A proton carries one electron, half an electron (a computational device) or none, leaving net charge $q=0$, $\tfrac12$ or $1$. The local spin-density approximation (LSDA) gives the potential felt by the electron's own spin; far out it tends to $-q/r$. In a hard spherical box of radius $R$, the number of s levels below zero equals the number of nodes inside $R$ of the zero-energy solution $u(r)$.

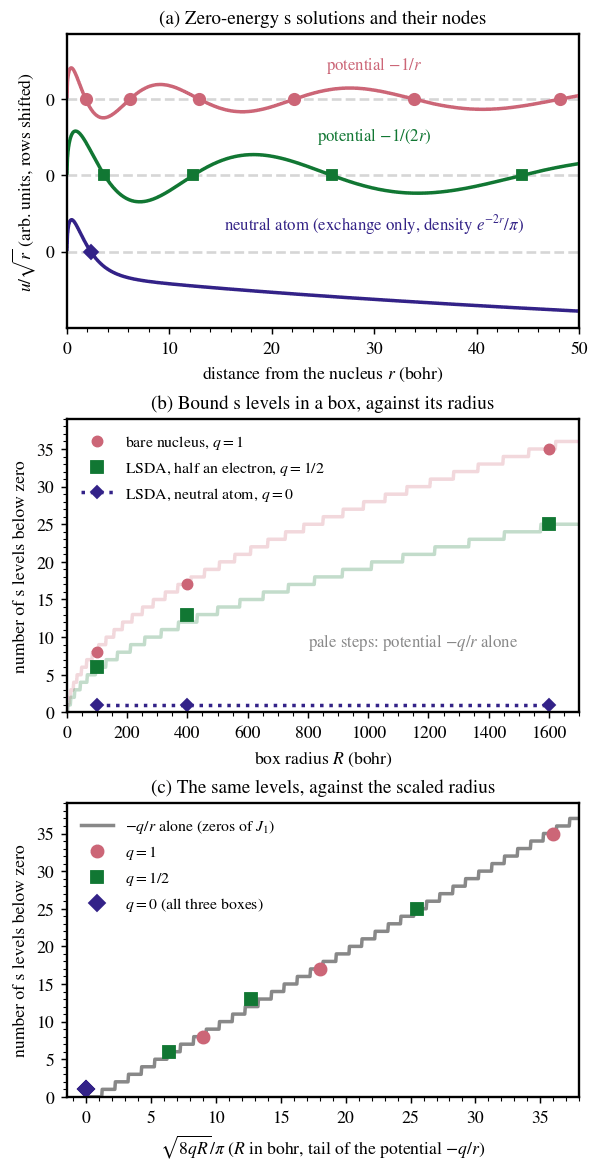

**Exercise**

1. From the second and sixth nodes of the top curve in (a), find how the node radius grows with node number. Predict how many levels the bare nucleus gains between $R=100$ and $400$ bohr, and test this in (b).
2. Use the slope in (c) to estimate the gain between $R=400$ and $1600$ bohr for $q=0.1$.
3. Let $q\to0$. What becomes of this gain? Compare the diamond in (c) with the grey staircase, and trace any difference to (a).

**Solution**

1. The nodes lie near 6 and 48 bohr. The gaps widen, but the square roots are evenly spaced:

$$\frac{\sqrt{48}-\sqrt6}{4}\approx1.12 .$$

Each further level therefore costs 1.12 in $\sqrt R$. The gain is $(20-10)/1.12\approx9$, the height difference between the first two circles in (b).

2. The staircase climbs one level per unit of $\sqrt{8qR}/\pi$. For $q=0.1$ this coordinate grows from 5.7 to 11.4, so five or six levels are added.

3. The gain scales as $\sqrt q$ and vanishes: enlarging the box adds nothing, as the dotted line in (b) shows. Yet the diamond sits above the staircase. Its level belongs to the attraction near the nucleus, where the lowest curve in (a) has its only node. (That curve uses exchange only and the exact hydrogen density; the LSDA count is the same.) Farther out the potential dies exponentially, $u$ becomes a straight line, and here it leads away from zero.

Real hydrogen keeps the $-1/r$ tail, because its electron does not repel itself. Its levels follow the circles; neutral LSDA loses the whole Rydberg series.